**Response of the shape parameter s of canonical d bands: bcc against fcc near half filling**

**Question**

Canonical d bands on the bcc lattice serve as a model of Mo and W. The shape parameter of the d density of states n(E) is

s = μ₄/μ₂² − μ₃²/μ₂³ − 1,

where μₙ is the n-th moment of n(E) about its centre of gravity. Predict the sign and size of the response, first by reasoning and then by calculation, when

(a) the lattice expands uniformly as on warming by 100 K, with thermal vibrations left out, or the hopping scale of Mo is replaced by that of W;
(b) each site receives a random energy +δ or −δ, with δ = 0.2 √μ₂ (assumed);
(c) the disorder of (b) acts on the fcc lattice instead;
(d) the disorder on bcc is raised to δ = 5 √μ₂ (assumed);
(e) bcc is replaced by fcc at equal μ₂, and the half-filled band energy is asked for;
(f) the d count in the bcc model of (e) moves from 5 to 5.5 (assumed).

**Solution**

**1. What s measures**

Let n(E) be normalised to 1, averaged over the five d orbitals, with μ₁ = 0 and μ₂ > 0. Angle brackets denote averages over n(E). The first monic orthogonal polynomials are

p₀ = 1, p₁ = E, p₂ = E² − (μ₃/μ₂)E − μ₂.

Their norms are ⟨p₁²⟩ = μ₂ and ⟨p₂²⟩ = μ₄ − μ₃²/μ₂ − μ₂². The recursion coefficients are b₁² = ⟨p₁²⟩/⟨p₀²⟩ and b₂² = ⟨p₂²⟩/⟨p₁²⟩, so

s = ⟨p₂²⟩/μ₂² = (b₂/b₁)² ≥ 0.

Equality requires p₂ = 0 wherever n(E) has weight. The two roots of p₂ have the product −μ₂ and so lie on opposite sides of the centre: s = 0 means two delta peaks. Conversely, for two delta peaks p₂ vanishes at both, and s = 0.

A semi-elliptic band has s = 1. A small s therefore marks closeness to the two-peak limit. A value below 1 does not by itself prove a dip in n(E), because a uniform density has s = 4/5.

**2. Starting values for bcc and fcc**

For a bond along the unit vector n, let M = (L·n)², with L the l = 2 angular momentum in units of ħ. M has the eigenvalues 0, 1, 1, 4, 4. The canonical bond matrix at the nearest-neighbour distance d is, in units of a hopping scale t,

B = −6P₀ + 4P₁ − P₂,
P₀ = (M−1)(M−4)/4, P₁ = M(4−M)/3, P₂ = M(M−1)/12.

The σ, π and δ hoppings are thus in the ratio −6 : 4 : −1. At distance R the matrix carries the factor (d/R)⁵. The bcc model keeps two neighbour shells, the second with the factor (√3/2)⁵; the fcc model keeps one. The five orbitals share one site energy, set to zero.

Two hops that end at the lattice vector u have the matrix G(u) = Σᵥ B(v)B(u−v). Since B(−v) = B(v), the moments are

μ₂ = (1/5) Σᵥ Tr B(v)²
μ₃ = (1/5) Σᵥ Tr B(v)G(v)
μ₄ = (1/5) Σᵤ Tr G(u)².

Cubic symmetry leaves one representative per class of endpoints. With vectors in units of half the cubic edge and {A,B} = AB + BA, the classes are as follows.

bcc, number of endpoints in brackets:
• G(0,0,0) = Σᵥ B(v)² [1]
• G(1,1,1) = {B(−1,1,1), B(2,0,0)} + {B(1,−1,1), B(0,2,0)} + {B(1,1,−1), B(0,0,2)} [8]
• G(2,0,0) = {B(1,1,1), B(1,−1,−1)} + {B(1,1,−1), B(1,−1,1)} [6]
• G(2,2,0) = {B(1,1,1), B(1,1,−1)} + {B(2,0,0), B(0,2,0)} [12]
• G(3,1,1) = {B(1,1,1), B(2,0,0)} [24]
• G(2,2,2) = B(1,1,1)² [8]
• G(4,0,0) = B(2,0,0)² [6]

fcc:
• G(0,0,0) = Σᵥ B(v)² [1]
• G(1,1,0) = {B(1,0,1), B(0,1,−1)} + {B(1,0,−1), B(0,1,1)} [12]
• G(2,0,0) = {B(1,1,0), B(1,−1,0)} + {B(1,0,1), B(1,0,−1)} [6]
• G(2,1,1) = {B(1,1,0), B(1,0,1)} [24]
• G(2,2,0) = B(1,1,0)² [12]

Define K = μ₄/μ₂² and g = μ₃²/μ₂³, so that s = K − g − 1. The traces give

| Lattice | μ₂/t² | μ₃/t³ | K | g | s |
|---|---|---|---|---|---|
| bcc | 131.9 | −352.0 | 1.683 | 0.0540 | 0.629 |
| fcc | 168.0 | −522.3 | 1.827 | 0.0575 | 0.769 |

Both values lie below 1, and bcc lies nearer to the two-peak limit.

**3. Predictions by reasoning**

(a) Uniform expansion multiplies every bond by one factor λ. So does a change of hopping scale from Mo to W within this model. Then μₙ becomes λⁿμₙ, and λ cancels from s. The width changes; s does not.

(b) In the two-peak limit, weak site disorder would broaden each peak, and s would rise from 0. The prediction assumes that the bcc band responds in the same direction as this limit: s should rise.

(c) The fcc band starts farther from that limit. The same relative disorder should raise s by less.

(d) When δ far exceeds the hopping width, the spectrum gathers around +δ and −δ. These are two peaks, so s should fall towards zero. The response must change sign between weak and strong disorder.

(e) Going from bcc to fcc raises s. In a symmetric three-level band this puts more weight at the centre, where electrons gain no energy. The half-filled energy should rise, so bcc is favoured.

(f) The moments do not depend on the filling of a rigid band, so s stays put. If the added electrons enter the central level at zero energy, the band energy also stays put.

**4. Calculation**

**(a) Thermal expansion or a new hopping scale.** The linear expansion coefficient of Mo is 4.8 ppm/K at 293 K (Kaye and Laby Online, NPL). Held constant over the interval, it gives

λ = (1 + αΔT)⁻⁵.

From uniform expansion alone, with thermal vibrations left out, the model's root-mean-square width √μ₂ falls by 0.24 %, and Δs = 0. For the exchange of Mo by W, Δs = 0 for any ratio of the two hopping scales.

**(b) Weak disorder on bcc.** The site energies are independent, +δ and −δ are equally likely, all five orbitals of a site share the shift, and the hopping is unchanged. The mean site energy is zero.

In the fourth moment, the terms with two site energies and two hops are of two kinds. In four of the six orderings both energies belong to the same site, and each ordering gives δ²μ₂. In the other two a hop separates the energies; they belong to different sites and average to zero. Hence

μ₂′ = μ₂ + δ²
μ₃′ = μ₃
μ₄′ = μ₄ + 4δ²μ₂ + δ⁴.

With x = δ²/μ₂ this becomes

s(x) = 2/(1+x) − (3−K)/(1+x)² − g/(1+x)³.

The initial slope is

ds/dx at x = 0: −2 + 2(3−K) + 3g = 2(1−s) + g,

with s taken at x = 0. Since g ≥ 0, every starting band with s < 1 responds to weak disorder of this kind with a rise of s.

For bcc the slope is 0.797. At x = 0.040 the linear estimate is Δs = +0.032; the full formula gives Δs = +0.028.

**(c) The same disorder on fcc.** The slope is 0.519, and the full formula gives Δs = +0.018. The rise is smaller than on bcc, as predicted.

**(d) Strong disorder on bcc.** With y = 1 + x, the condition ds/dx = 0 reads

2y² − 2(3−K)y − 3g = 0.

Its positive root is

y* = [(3−K) + √((3−K)² + 6g)]/2.

For bcc the maximum lies at x* = y* − 1 = 0.376, that is at δ = 0.613 √μ₂, where s = 0.737. Beyond it s falls, and s(x) → 0 as x → ∞.

At δ = 5 √μ₂ the result is s = 0.075, so Δs = −0.554 relative to the ordered crystal. The sign has reversed.

Compared with bcc, fcc starts at a higher s and rises less under disorder, but the two lattices become nearly indistinguishable when the disorder is strong. The plot shows s against δ/√μ₂ for both, with K and g of each ordered lattice held fixed at their values from section 2. Both curves pass through a maximum and then fall towards zero; the vertical line marks the bcc maximum at δ = 0.613 √μ₂.

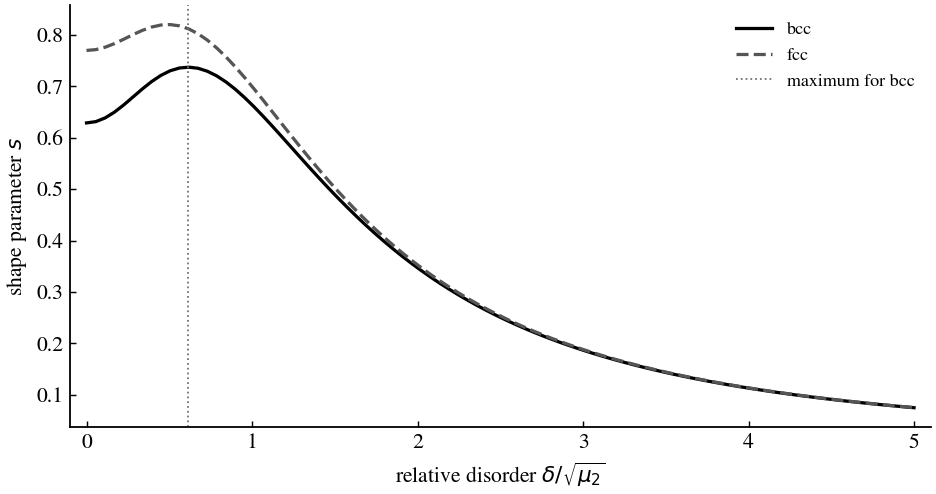

**(e) bcc to fcc at half filling.** Take a symmetric model band with levels −ε, 0 and +ε and weights w/2, 1−w and w/2. Its moments are μ₂ = wε², μ₃ = 0 and μ₄ = wε⁴, so

s = 1/w − 1, w = 1/(1+s).

With ten states per atom, spin included, and five electrons, the lower level is full and the central level is half full. The energy per atom is

U = −10(w/2)ε = −5√(μ₂/(1+s)).

At fixed μ₂ a larger s gives a higher U. Inserting the two values of s from section 2 gives

U(bcc) = −3.92 √μ₂, U(fcc) = −3.76 √μ₂.

The change to fcc raises the energy by 0.16 √μ₂, which is 4.1 % of |U(bcc)|. This is a result of the symmetric three-level band: it takes s from the canonical bands and sets their skewness to zero.

**(f) A shift of the d count.** In the same model the central level is partly filled for counts N between 5w and 10 − 5w. For bcc these limits are 3.07 and 6.93. The move from 5 to 5.5 stays inside them. Hence Δs = 0 and ΔU = 0.

**5. Summary of responses**

| Change | Predicted | Calculated |
|---|---|---|
| (a) thermal expansion, or Mo → W scale | s unchanged | Δs = 0 |
| (b) weak disorder, bcc | s rises | Δs = +0.028 |
| (c) weak disorder, fcc | s rises less | Δs = +0.018 |
| (d) strong disorder, bcc | s falls | Δs = −0.554 |
| (e) bcc → fcc, half filling | energy rises | ΔU = +0.16 √μ₂ |
| (f) d count 5 → 5.5 | s and U unchanged | Δs = 0, ΔU = 0 |